# The crossing sets $F$, not the area of the loop

You read the larger loop in (b) as more motion lost on binding, and so expected a smaller $F$ than in (a). The loop does enclose about a third more area, but part of what it encloses survives binding. Follow the dashed line instead, then see where the orange triangle lands in (d).

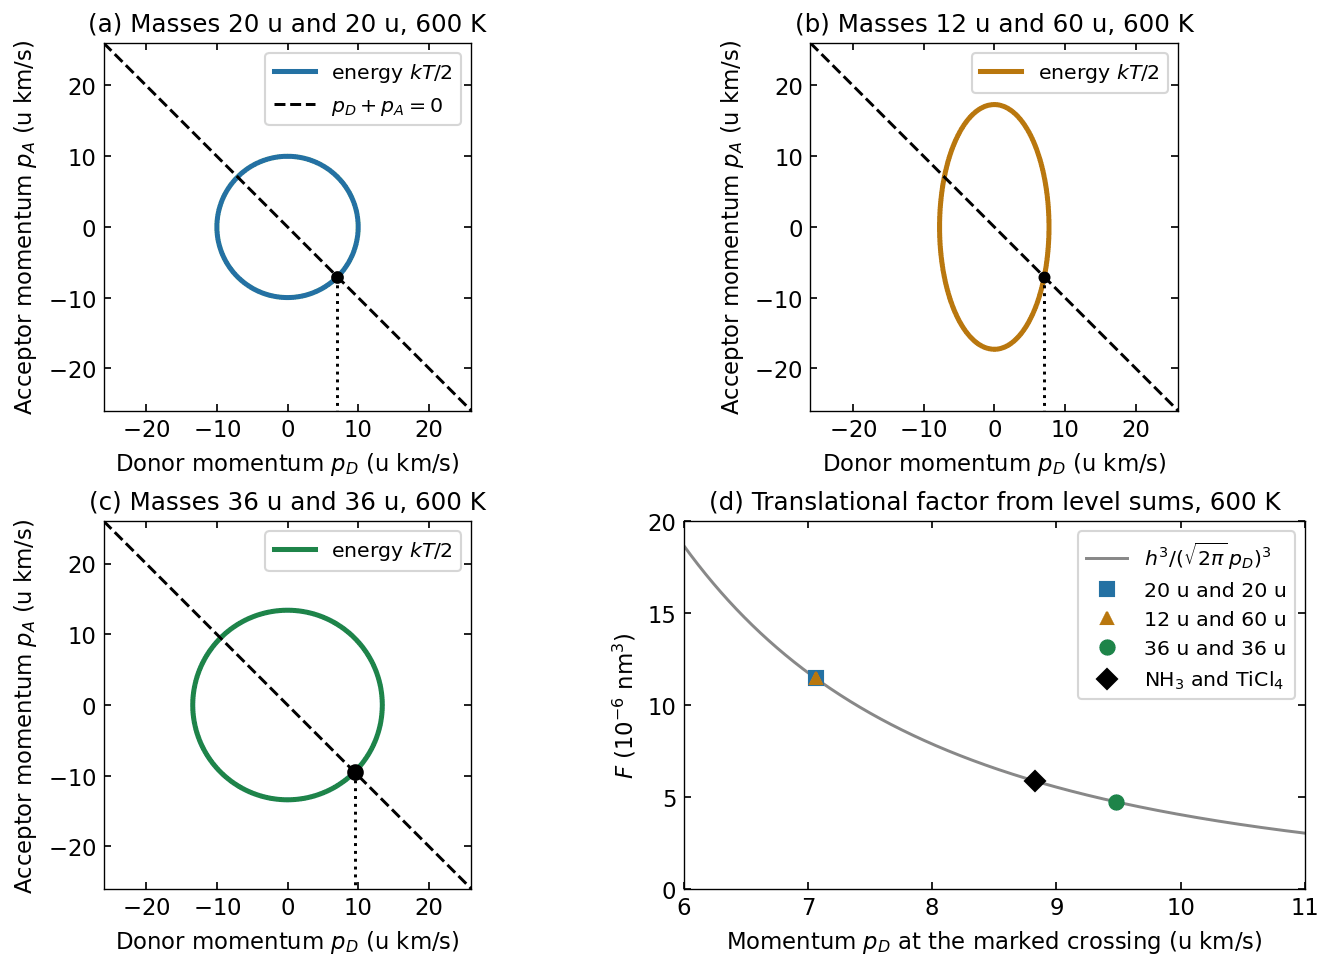

## What the dashed line selects

Each loop joins the donor and acceptor momenta, along one direction, that share a kinetic energy of $kT/2$. On the dashed line the total momentum is zero, so all of that energy is in relative motion. This is the free motion a pair gives up when it becomes an adduct. The adduct keeps the centre-of-mass motion, and the extra area in (b) belongs to that.

At the black dot, $p_D=\sqrt{\mu kT}$, with reduced mass $\mu=m_Dm_A/(m_D+m_A)$. Panels (b) and (c) have the same total mass, 72 u, yet their dots sit at different momenta.

## From a crossing to a level sum

$F$ is obtained quite differently: add up the Boltzmann weights of the translational quantum levels in a box for donor, acceptor and adduct, then form

$$F=V\,\frac{q_{DA}}{q_D\,q_A},$$

where $V$ is the box volume and each $q$ is one such sum. No crossing is used, but you can predict the result from one. A larger crossing momentum means more relative states to lose, in each of three directions, so $F\propto p_D^{-3}$.

Try it from (a) to (c). The crossing moves from about 7.1 to 9.5 u km/s. Starting from the blue square's $11.5\times10^{-6}$ nm³,

$$11.5\times\left(\frac{7.1}{9.5}\right)^3\approx4.8 .$$

Compare that with the height of the green circle.

One caution for your application: $F$ is only the translational factor of the equilibrium constant. The binding energy enters exponentially: at 600 K, an extra 0.1 eV multiplies the constant by about 7. Two pairs with equal $F$ can therefore form very different amounts of adduct.